# Taking the permittivity outside the divergence: a wrong solvation energy and its repair

## The functional and the model

Gaussian units are used. A fixed free charge density $\rho(\mathbf r)$ lies in a bounded, connected region filled with a linear, local, isotropic dielectric. The permittivity $\varepsilon(\mathbf r)\ge 1$ is continuous and piecewise smooth. Part of the boundary is a grounded conductor, and the rest is called the free boundary. Trial potentials are continuous, have a square-integrable gradient and vanish on the conductor. On these potentials define

$$
G[\phi]=\int\rho\,\phi\,d^3r-\frac{1}{8\pi}\int\varepsilon\,|\nabla\phi|^2\,d^3r . \tag{1}
$$

The electrostatic free energy $U$ is the stationary value of $G$. The solvation energy is $\Delta G=U-U_0$, where $U_0$, taken to be finite, is the stationary value for the same charges and boundaries with $\varepsilon=1$.

The model is planar. A charged sheet, $\rho=\sigma\,\delta(z-z_0)$, faces a graded boundary between vacuum and a continuum that stands for water:

$$
\varepsilon(z)=
\begin{cases}
1, & z\le 0,\\
1+(\varepsilon_w-1)\,z/w, & 0\le z\le w,\\
\varepsilon_w, & w\le z\le L .
\end{cases}\tag{2}
$$

The linear shape, the bulk permittivity $\varepsilon_w$ = 80 and the width $w$ = 0.5 nm are assumed, so all numerical results belong to this model. The grounded conductor is the plane $z=L$, with $L$ = 2 nm. The free boundary is a plane at negative $z$ behind the sheet. Write

$$
\ell=L-z_0,\qquad \varepsilon_s=\varepsilon(z_0)
$$

for the distance from sheet to conductor and the permittivity at the sheet. Primes denote derivatives with respect to $z$, and energies in the planar formulas are per unit area.

Unless another position is stated, the sheet is in vacuum at $z_0$ = −0.5 nm. It carries $\sigma=ne$, with $n$ = 0.01 nm⁻² and $e$ the elementary charge. Numerical energies are divided by $n$ and so refer to one elementary charge of the sheet. With $e^2$ = 1.44 eV nm, the recurring prefactor $2\pi\sigma^2$ then becomes $2\pi ne^2$ = 90.5 meV/nm.

## The wrong attempt

**The following derivation is wrong.** It contains one faulty line, and a tilde marks the quantities that inherit the fault.

Change the potential by a small admissible function $\eta$. To first order, (1) changes by

$$
\delta G=\int\rho\,\eta\,d^3r-\frac{1}{4\pi}\int\varepsilon\,\nabla\phi\cdot\nabla\eta\,d^3r . \tag{W1}
$$

Integrate by parts. The surface term vanishes when the normal derivative of $\phi$ is zero on the free boundary, which leaves

$$
\delta G=\int\Big[\rho+\frac{1}{4\pi}\nabla\cdot(\varepsilon\nabla\phi)\Big]\eta\,d^3r . \tag{W2}
$$

Bring $\varepsilon$ in front of the derivatives and require $\delta G=0$ for every $\eta$:

$$
\varepsilon\,\nabla^2\tilde\phi=-4\pi\rho . \tag{W3}
$$

For the sheet this reads $\tilde\phi''=-(4\pi\sigma/\varepsilon_s)\,\delta(z-z_0)$. The slope is zero behind the sheet, jumps to $-4\pi\sigma/\varepsilon_s$ at $z_0$ and keeps that value up to the conductor. With $\tilde\phi(L)=0$,

$$
\tilde\phi(z)=\frac{4\pi\sigma}{\varepsilon_s}\,\big[L-\max(z,z_0)\big]. \tag{W4}
$$

Take the energy as half the charge times the potential at the charge, and subtract the value for $\varepsilon=1$, which is $U_0=2\pi\sigma^2\ell$:

$$
\tilde U=\frac{2\pi\sigma^2\ell}{\varepsilon_s},\qquad
\Delta\tilde G=-2\pi\sigma^2\ell\Big(1-\frac{1}{\varepsilon_s}\Big)\qquad\text{(wrong)}. \tag{W5}
$$

For the sheet in vacuum $\varepsilon_s=1$, and the attempt concludes that the solvation energy is zero.

## The symptom

The potential (W4) is that of a uniform medium of permittivity $\varepsilon_s$. For a sheet in vacuum it contains neither $\varepsilon_w$ nor $w$, although its field passes through the whole liquid. Two checks turn this observation into a contradiction without using the correct solution.

**Gauss's law fails.** There is no free charge between the sheet and the conductor, so the displacement $D=-\varepsilon\phi'$ must be constant there. The attempt gives

$$
\tilde D(z)=4\pi\sigma\,\frac{\varepsilon(z)}{\varepsilon_s},\qquad z_0<z<L, \tag{3}
$$

which grows across the graded layer as if that layer held a free charge $\sigma(\varepsilon_w/\varepsilon_s-1)$ per unit area. The conductor acquires the surface charge $-\tilde D(L)/4\pi=-\sigma\varepsilon_w/\varepsilon_s$. No flux leaves through the free boundary, so this charge must be $-\sigma$. For the sheet in vacuum it is too large in magnitude by the factor 80.

**The two forms of the energy disagree.** At a stationary point (W1) vanishes for every admissible $\eta$, including $\eta=\phi$. Hence $\tfrac12\int\rho\phi\,d^3r$ must equal $\frac{1}{8\pi}\int\varepsilon|\nabla\phi|^2d^3r$. For (W4) the second form is

$$
\frac{1}{8\pi}\int\varepsilon\,\tilde\phi'^{\,2}\,dz=\frac{2\pi\sigma^2M}{\varepsilon_s^2},\qquad
M=\int_{z_0}^{L}\varepsilon\,dz . \tag{4}
$$

Its ratio to $\tilde U$ is $M/(\varepsilon_s\ell)$, which exceeds 1 for every $z_0<w$ because $\varepsilon$ rises beyond the sheet. For $z_0\le0$,

$$
M=-z_0+\tfrac12(\varepsilon_w+1)\,w+\varepsilon_w(L-w).
$$

The same potential thus yields 0.226 eV from the charge and 12.7 eV from the field, a ratio of 56.3. The functional itself takes the value

$$
G[\tilde\phi]=2\pi\sigma^2\Big(\frac{2\ell}{\varepsilon_s}-\frac{M}{\varepsilon_s^2}\Big), \tag{5}
$$

which is −12.3 eV. This lies below $G[0]=0$, so $\tilde\phi$ is not the maximum of $G$.

## The faulty line

Lines (W1) and (W2) are correct. The fault is the passage to (W3), because the product rule gives

$$
\nabla\cdot(\varepsilon\nabla\phi)=\varepsilon\,\nabla^2\phi+\nabla\varepsilon\cdot\nabla\phi . \tag{6}
$$

Line (W3) drops the last term. That term vanishes where the permittivity is constant or the field is perpendicular to $\nabla\varepsilon$. In the graded layer beyond the sheet, both gradients are nonzero and lie along $z$.

To identify what was lost, set the bracket in (W2) to zero, insert (6) and divide by $\varepsilon$. The result has the vacuum form $\nabla^2\phi=-4\pi(\rho+\rho_b)$, with the bound charge density

$$
\rho_b=-\Big(1-\frac1\varepsilon\Big)\rho+\rho_g,\qquad
\rho_g=\frac{\nabla\varepsilon\cdot\nabla\phi}{4\pi\varepsilon}. \tag{7}
$$

The first part sits on the free charge and reduces it to $\rho/\varepsilon$. The second part, $\rho_g$, sits where the permittivity varies. The attempt keeps the first and discards the second. For a free charge in vacuum the first part is zero, so the slip removes all the bound charge from the interior of the region.

## The mended derivation

### Stationarity and maximum

Since $G$ is quadratic, its expansion about any $\phi$ ends at second order. After one integration by parts,

$$
\begin{aligned}
G[\phi+\eta]-G[\phi]={}&\int\Big[\rho+\frac{1}{4\pi}\nabla\cdot(\varepsilon\nabla\phi)\Big]\eta\,d^3r
-\frac{1}{4\pi}\oint\varepsilon\,\eta\,\partial_n\phi\,dA\\
&-\frac{1}{8\pi}\int\varepsilon\,|\nabla\eta|^2\,d^3r ,
\end{aligned}\tag{8}
$$

where $\partial_n$ is the outward normal derivative. On the conductor $\eta=0$, while elsewhere $\eta$ is arbitrary. The terms linear in $\eta$ therefore vanish if and only if $\partial_n\phi=0$ on the free boundary and $\phi$ obeys the generalised Poisson equation

$$
\nabla\cdot(\varepsilon\nabla\phi)=-4\pi\rho . \tag{9}
$$

From here on $\phi$ denotes this solution. Equation (8) reduces to

$$
G[\phi+\eta]-G[\phi]=-\frac{1}{8\pi}\int\varepsilon\,|\nabla\eta|^2\,d^3r\le0 . \tag{10}
$$

Equality requires a constant $\eta$, and the constant is zero because $\eta$ vanishes on the conductor. The solution of (9) is thus the unique maximum of $G$.

### The stationary value and the solvation energy

Putting $\eta=\phi$ in the vanishing first variation (W1) gives $\int\rho\phi\,d^3r=\frac{1}{4\pi}\int\varepsilon|\nabla\phi|^2d^3r$. Substitution in (1) yields

$$
U=G[\phi]=\frac12\int\rho\,\phi\,d^3r=\frac{1}{8\pi}\int\varepsilon\,|\nabla\phi|^2\,d^3r . \tag{11}
$$

Let $\phi_0$ solve (9) with $\varepsilon=1$, and define the reaction potential $\phi_{\rm reac}=\phi-\phi_0$. Subtracting the two stationary values gives

$$
\Delta G=\frac12\int\rho\,\phi_{\rm reac}\,d^3r . \tag{12}
$$

The maximum property fixes the sign. If $G_0$ is the functional with $\varepsilon=1$, then $G[\phi]=G_0[\phi]-\frac{1}{8\pi}\int(\varepsilon-1)|\nabla\phi|^2d^3r$, and $G_0[\phi]\le G_0[\phi_0]=U_0$. Therefore

$$
\Delta G\le-\frac{1}{8\pi}\int(\varepsilon-1)\,|\nabla\phi|^2\,d^3r . \tag{13}
$$

The solvation energy is strictly negative whenever the field enters a region with $\varepsilon>1$. This excludes the zero found in the attempt.

### The charged sheet

In the planar model (9) reads $(\varepsilon\phi')'=-4\pi\sigma\,\delta(z-z_0)$. One integration gives $\varepsilon\phi'=0$ behind the sheet and $\varepsilon\phi'=-4\pi\sigma$ beyond it. The displacement there is constant, and the conductor carries $-\sigma$. A second integration gives

$$
\phi(z)=4\pi\sigma\int_{\max(z,z_0)}^{L}\frac{du}{\varepsilon(u)} . \tag{14}
$$

The potential at the sheet is $4\pi\sigma S$, where, for the profile (2) and $z_0\le w$,

$$
S=\int_{z_0}^{L}\frac{dz}{\varepsilon}
=\max(-z_0,0)+\frac{w}{\varepsilon_w-1}\ln\frac{\varepsilon_w}{\varepsilon_s}+\frac{L-w}{\varepsilon_w}. \tag{15}
$$

The two forms in (11) now agree: $\tfrac12\sigma\phi(z_0)=2\pi\sigma^2S$, and the field form is $\frac{1}{8\pi}\int_{z_0}^L\varepsilon\,(4\pi\sigma/\varepsilon)^2dz=2\pi\sigma^2S$. The reaction potential at the sheet is $-4\pi\sigma(\ell-S)$, so

$$
U=2\pi\sigma^2S,\qquad \Delta G=-2\pi\sigma^2(\ell-S). \tag{16}
$$

For a sheet in vacuum the gap $-z_0$ cancels between $\ell$ and $S$, leaving

$$
\Delta G=-2\pi\sigma^2\left[w\Big(1-\frac{\ln\varepsilon_w}{\varepsilon_w-1}\Big)+(L-w)\Big(1-\frac{1}{\varepsilon_w}\Big)\right]. \tag{17}
$$

The first term comes from the graded layer and the second from the bulk liquid.

## The size of the error

The vacuum reference is the same in (W5) and (16), so the error in the solvation energy equals the error in $U$:

$$
\mathcal E=\Delta\tilde G-\Delta G=2\pi\sigma^2\Big(\frac{\ell}{\varepsilon_s}-S\Big)
=2\pi\sigma^2\int_{z_0}^{L}\Big(\frac{1}{\varepsilon_s}-\frac{1}{\varepsilon}\Big)dz . \tag{18}
$$

It is positive for $z_0<w$, where the attempt underestimates the stabilisation. It is zero for $z_0\ge w$, where the field does not reach the graded layer.

The discarded charge accounts for the whole of (18). Inserting $\phi'=-4\pi\sigma/\varepsilon$ in (7) gives $\rho_g=\sigma\,(1/\varepsilon)'$ beyond the sheet, with the total $-\sigma(1/\varepsilon_s-1/\varepsilon_w)$. By (14) with $\varepsilon=1$, a sheet of unit charge density at $z>z_0$ produces the potential $4\pi(L-z)$ at $z_0$. The contribution of $\rho_g$ to (12) is then, after integration by parts,

$$
\frac{\sigma}{2}\int_{z_0}^{L}4\pi(L-z)\,\rho_g\,dz=2\pi\sigma^2\Big(S-\frac{\ell}{\varepsilon_s}\Big)=-\mathcal E . \tag{19}
$$

For the sheet at $z_0$ = −0.5 nm, the lengths are $\ell$ = 2.50 nm and $S$ = 0.546 nm. They give $U_0$ = 226.2 meV, $U$ = 49.4 meV and $\Delta G$ = -176.7 meV. The attempt misses all of this solvation energy, because it omits a bound charge of −0.988 times $\sigma$.

That omitted charge does not depend on $w$, so narrowing the layer does not remove the error. As $w\to0$ at fixed $L$, (17) tends to $-2\pi\sigma^2L(1-1/\varepsilon_w)$, or -178.7 meV, while the attempt still gives zero.

The table follows the sheet from the vacuum to the middle of the graded layer.

| $z_0$ (nm) | $\varepsilon_s$ | $\Delta G$ (meV) | wrong $\Delta\tilde G$ (meV) | $\mathcal E$ (meV) | $\mathcal E/\lvert\Delta G\rvert$ (%) | $\tilde U/U$ |
|---|---|---|---|---|---|---|
| −0.5 | 1 | -176.7 | 0 | 176.7 | 100.0 | 4.57 |
| 0 | 1 | -176.7 | 0 | 176.7 | 100.0 | 43.0 |
| 0.01 | 2.58 | -176.4 | -110.3 | 66.1 | 37.5 | 19.1 |
| 0.05 | 8.90 | -173.5 | -156.6 | 16.9 | 9.7 | 6.71 |
| 0.25 | 40.5 | -156.2 | -154.4 | 1.8 | 1.2 | 1.87 |

Differentiating (18) gives $d\mathcal E/dz_0=-2\pi\sigma^2\ell\,\varepsilon'(z_0)/\varepsilon_s^2$. The error is therefore constant while the sheet is in vacuum and falls monotonically as the sheet crosses the layer. At the midpoint it is 1.2 % of $|\Delta G|$, yet $U$, and with it the potential of the sheet, is still too large by the factor 1.87. The two measures differ because $|\Delta G|$ is 74.9 times $U$ at that position.

The plot below follows $\Delta G$, $\Delta\tilde G$ and their difference $\mathcal E$ through the graded layer on a logarithmic scale of $z_0$, for $\varepsilon_w$ = 80, $w$ = 0.5 nm, $L$ = 2 nm and $n$ = 0.01 nm⁻². Towards the vacuum edge the wrong solvation energy tends to zero and the error to its full value of 176.7 meV, while the correct $\Delta G$ hardly changes. Because (W5) contains the factor $1-1/\varepsilon_s$, the error has already fallen to about half at $z_0$ = 0.0063 nm, where $\varepsilon_s=2$, and the two solvation energies meet at $z_0=w$.

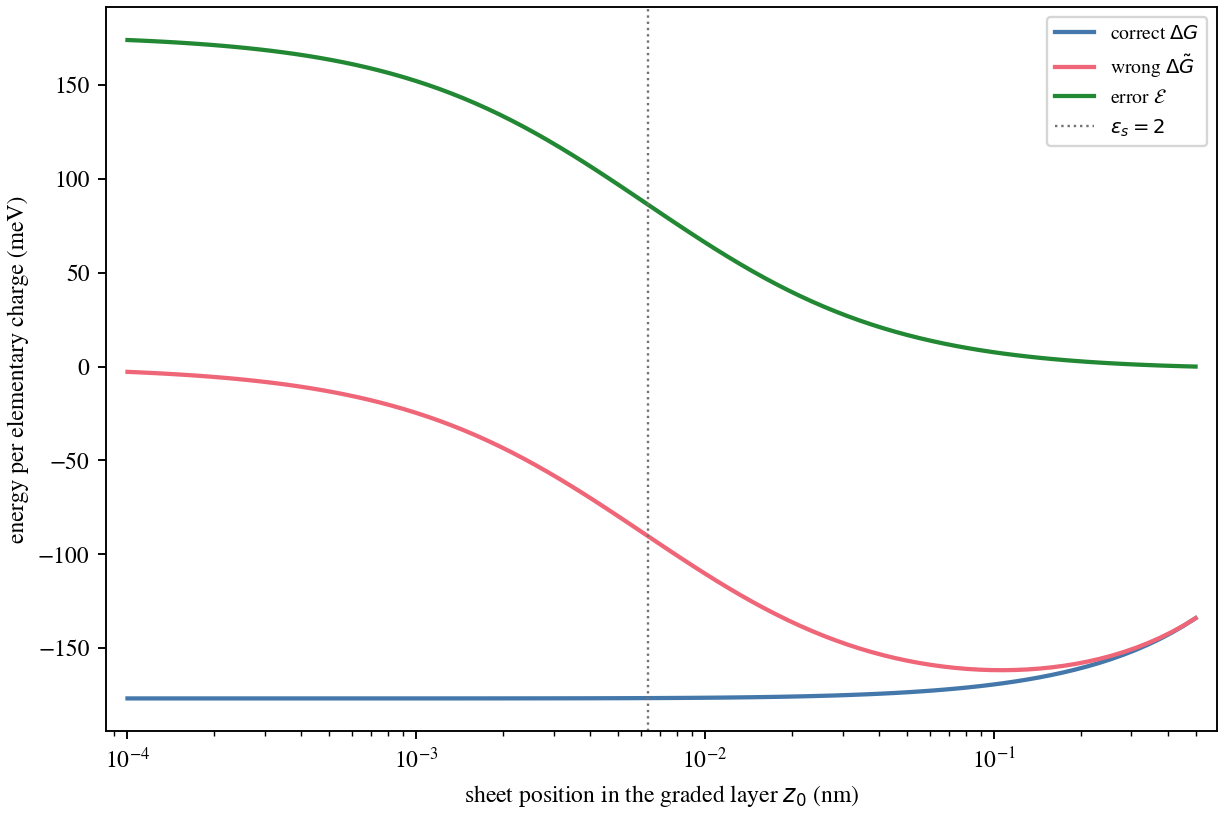

The inequality $\tilde U>U$ is consistent with the maximum principle, since $\tilde U$ is not the value of the functional at $\tilde\phi$. That value is (5), and (10) with $\eta=\tilde\phi-\phi$ gives its distance from the maximum:

$$
U-G[\tilde\phi]=2\pi\sigma^2\int_{z_0}^{L}\varepsilon\Big(\frac{1}{\varepsilon_s}-\frac1\varepsilon\Big)^2dz
=2\pi\sigma^2\Big(\frac{M}{\varepsilon_s^2}-\frac{2\ell}{\varepsilon_s}+S\Big). \tag{20}
$$

This agrees with the difference of (16) and (5). For the sheet at $z_0$ = −0.5 nm, the wrong potential falls short of the maximum of $G$ by 12.3 eV per elementary charge.